\section{Separating charge from work function with a terraced oxide}

A terraced oxide provides capacitors that differ in interlayer thickness and share all other parameters. A model with two potential nodes shows which of these parameters the flat-band voltages determine.

\subsection*{Two-node model}

Take a planar Pt/ZrO$_2$/SiO$_2$/n-Si stack, with the silicon surface at $x=0$ and the gate at $x=d=t_i+t_h$. The SiO$_2$ interlayer has thickness $t_i$ and absolute permittivity $\varepsilon_{ox}$. The ZrO$_2$ layer has thickness $t_h$, permittivity $\varepsilon_h$ and equivalent thickness $T_h=t_h\varepsilon_{ox}/\varepsilon_h$. Both are linear insulators, carrying sheet charges per unit area $Q_1$ at $x=0$ and $Q_2$ at $x=t_i$, and no traps or dipoles. The metal and semiconductor work functions define $\phi_{ms}=(W_m-W_s)/q$, with $q>0$ the elementary charge. We take $Q_1$, $Q_2$ and $\phi_{ms}$ to be independent of bias and of both thicknesses.

Potentials are measured from the neutral silicon, so a gate voltage $V_G$ puts the gate at $V_G-\phi_{ms}$. The nodes are the two sheets, at potentials $\psi_1$ and $\psi_2$. With capacitances per area $C_i=\varepsilon_{ox}/t_i$ and $C_h=\varepsilon_{ox}/T_h$, and silicon space charge $Q_s$ per area, Gauss's law gives
\begin{equation}
\begin{pmatrix} C_i & -C_i\\ -C_i & C_i+C_h\end{pmatrix}
\begin{pmatrix}\psi_1\\ \psi_2\end{pmatrix}
=\begin{pmatrix} Q_1+Q_s\\ Q_2+C_h(V_G-\phi_{ms})\end{pmatrix}.
\end{equation}
The inverse of this matrix is
\begin{equation}
\frac{1}{\varepsilon_{ox}}\begin{pmatrix} t_i+T_h & T_h\\ T_h & T_h\end{pmatrix},
\label{eq:terr-inverse}
\end{equation}
so that
\begin{equation}
\psi_1=V_G-\phi_{ms}+\frac{(Q_1+Q_s)(t_i+T_h)+Q_2T_h}{\varepsilon_{ox}}.
\label{eq:terr-surface}
\end{equation}
At flat band $\psi_1=0$ and $Q_s=0$, whence
\begin{equation}
V_{FB}=\phi_{ms}-\frac{Q_1(t_i+T_h)+Q_2T_h}{\varepsilon_{ox}}.
\label{eq:terr-vfb}
\end{equation}

To locate this voltage on a C--V curve, take semi-infinite silicon of permittivity $\varepsilon_s$ at temperature $T$, with fully ionised donors of density $N_D$, nondegenerate electrons and no holes. The linearised Poisson equation gives $\psi=\psi_1e^{x/L_D}$ and $Q_s=-\varepsilon_s\psi_1/L_D$, where $L_D=\sqrt{\varepsilon_sk_BT/(q^2N_D)}$. The gate charge is $-(Q_s+Q_1+Q_2)$, so differentiating Eq.~\eqref{eq:terr-surface} yields the flat-band capacitance per area,
\begin{equation}
C_{FB}=\left(\frac{t_i+T_h}{\varepsilon_{ox}}+\frac{L_D}{\varepsilon_s}\right)^{-1}.
\label{eq:terr-cfb}
\end{equation}
It contains none of $Q_1$, $Q_2$ and $\phi_{ms}$, and $V_{FB}$ is read where the curve passes through it.

\subsection*{What the terraces determine}

At fixed $T_h$, Eq.~\eqref{eq:terr-vfb} is a line $V_{FB}=b+st_i$ with
\begin{equation}
s=-\frac{Q_1}{\varepsilon_{ox}},\qquad
b=\phi_{ms}-\frac{(Q_1+Q_2)T_h}{\varepsilon_{ox}}.
\label{eq:terr-line}
\end{equation}
The slope gives $Q_1$, but the intercept still contains $(Q_1+Q_2)T_h$. Extrapolating instead to zero total equivalent thickness, $t_i+T_h=0$, removes $Q_1$ and leaves
\begin{equation}
b_0=b-sT_h=\phi_{ms}-\frac{Q_2T_h}{\varepsilon_{ox}}.
\end{equation}
Further terraces cannot separate these two terms: for any $\delta Q$, the replacement $Q_2\to Q_2+\delta Q$, $\phi_{ms}\to\phi_{ms}+\delta Q\,T_h/\varepsilon_{ox}$ leaves $V_{FB}$ unchanged at every $t_i$.

Three unknowns require at least three capacitors. Let A and B be terraces $t_a$ and $t_b$ under the same $T_h$, and let C have interlayer $t_a$ and equivalent high-$k$ thickness $T_h'$. Their flat-band voltages obey
\begin{equation}
\begin{pmatrix}V_A\\ V_B\\ V_C\end{pmatrix}=
\begin{pmatrix}1&-(t_a+T_h)&-T_h\\ 1&-(t_b+T_h)&-T_h\\ 1&-(t_a+T_h')&-T_h'\end{pmatrix}
\begin{pmatrix}\phi_{ms}\\ Q_1/\varepsilon_{ox}\\ Q_2/\varepsilon_{ox}\end{pmatrix}.
\end{equation}
The determinant is $(t_b-t_a)(T_h'-T_h)$, so the solution is unique when both thicknesses vary. With $s=(V_B-V_A)/(t_b-t_a)$ and $r=(V_C-V_A)/(T_h'-T_h)$, it is
\begin{equation}
Q_1=-\varepsilon_{ox}s,\qquad Q_2=\varepsilon_{ox}(s-r),\qquad
\phi_{ms}=V_A-st_a-rT_h.
\label{eq:terr-solution}
\end{equation}

\subsection*{Numerical example}

We use the compiled values $W_m=5.91$~eV for Pt(111) (Tran 2019), taken to apply to the model gate, and $\varepsilon_s/\varepsilon_0=11.7$ (Ioffe Institute), at $T=300$~K. The assumed model parameters are $W_s=4.25$~eV, $N_D=10^{16}$~cm$^{-3}$, $\varepsilon_{ox}/\varepsilon_0=3.9$, $\varepsilon_h/\varepsilon_0=20$, $Q_1/q=5 \times 10^{11}$~cm$^{-2}$ and $Q_2/q=-4 \times 10^{12}$~cm$^{-2}$; the results are those of this model. Then $\phi_{ms}=1.660$~V and $L_D=40.9$~nm, and Eqs.~\eqref{eq:terr-vfb} and \eqref{eq:terr-cfb} give:

\begin{center}
\begin{tabular}{cccccc}
\hline
Capacitor & $t_i$ (nm) & $t_h$ (nm) & $T_h$ (nm) & $C_{FB}$ (nF/cm$^2$) & $V_{FB}$ (V)\\
\hline
A & 2 & 4 & 0.78 & 210 & 1.740\\
B & 6 & 4 & 0.78 & 169 & 1.647\\
C & 2 & 8 & 1.56 & 201 & 1.867\\
\hline
\end{tabular}
\end{center}

Terraces A and B give $s=-23.2$~mV/nm, $b=1.787$~V and $b_0=1.805$~V. The intercepts exceed $\phi_{ms}$ by 127~mV and 145~mV, respectively; $b$ lies closer because $Q_1$ here partly cancels $Q_2$. A stack with $Q_2=0$ and $W_m=6.05$~eV would reproduce every terrace, but its $V_C$ would be lower by 145~mV. Including C gives $r=162$~mV/nm, and Eq.~\eqref{eq:terr-solution} recovers both assumed charges and $\phi_{ms}=1.660$~V.

Extrapolating to zero total equivalent thickness removes $Q_1$ but not $Q_2$, as the plot of Eq.~\eqref{eq:terr-vfb} against $t_i+T_h$ shows for $t_h=4$~nm and $t_h=8$~nm, with both lines continued below $t_i=0$. The lines share the slope $s$, and each meets the axis above $\phi_{ms}$ by its own $-Q_2T_h/\varepsilon_{ox}$, namely 145~mV and 290~mV. For the stack with $Q_2=0$ and $W_m=6.05$~eV, all three capacitors would lie on the line through A and B, so only C tells the two stacks apart.

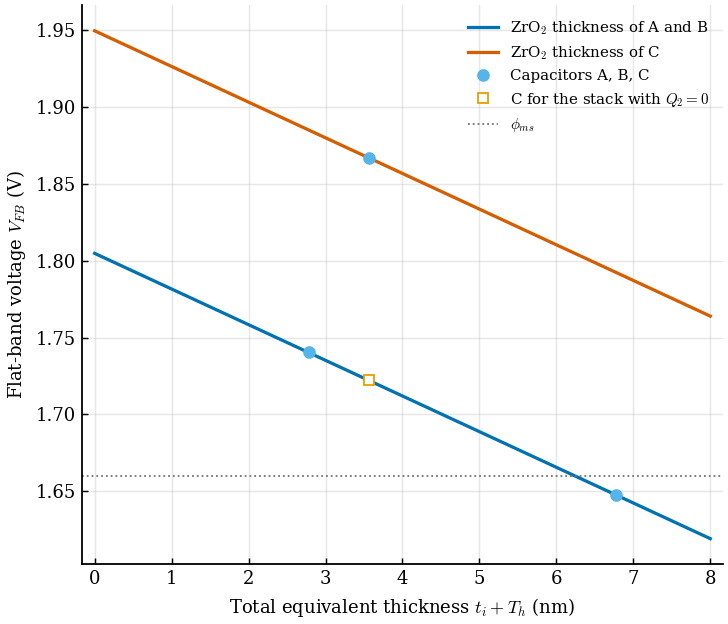

\subsection*{Comparison with a general charge distribution}

For any fixed charge density $\rho(x)$ and permittivity $\varepsilon(x)$, the displacement at flat band is $D(x)=\int_{0^-}^{x}\rho\,dx'$, and $V_{FB}-\phi_{ms}=-\int_0^d(D/\varepsilon)\,dx$. Exchanging the order of integration gives
\begin{equation}
V_{FB}=\phi_{ms}-\frac{1}{\varepsilon_{ox}}\int_{0^-}^{d}\rho(x)\,z(x)\,dx,\qquad
z(x)=\int_x^d\frac{\varepsilon_{ox}}{\varepsilon(x')}\,dx'.
\label{eq:terr-general}
\end{equation}
Each charge is weighted by its equivalent distance $z$ from the gate. The weights $z(0)=t_i+T_h$ and $z(t_i)=T_h$, divided by $\varepsilon_{ox}$, form the first row of the matrix~\eqref{eq:terr-inverse}. For two sheets, Eq.~\eqref{eq:terr-general} therefore coincides with the two-node result.

Any charge at a fixed depth below the gate within the ZrO$_2$ has a weight independent of $t_i$, so it shifts the intercept and leaves the slope unchanged. A dipole layer, made of sheets $-P$ at $x=t_i-a$ and $+P$ at $x=t_i$ with fixed $P$ and $0<a<t_i$, adds $Pa/\varepsilon_{ox}$ to $V_{FB}$, independently of both thicknesses. In its presence Eq.~\eqref{eq:terr-solution} still returns $Q_1$ and $Q_2$, while the work-function difference it returns is the effective value $\phi_{ms}+Pa/\varepsilon_{ox}$.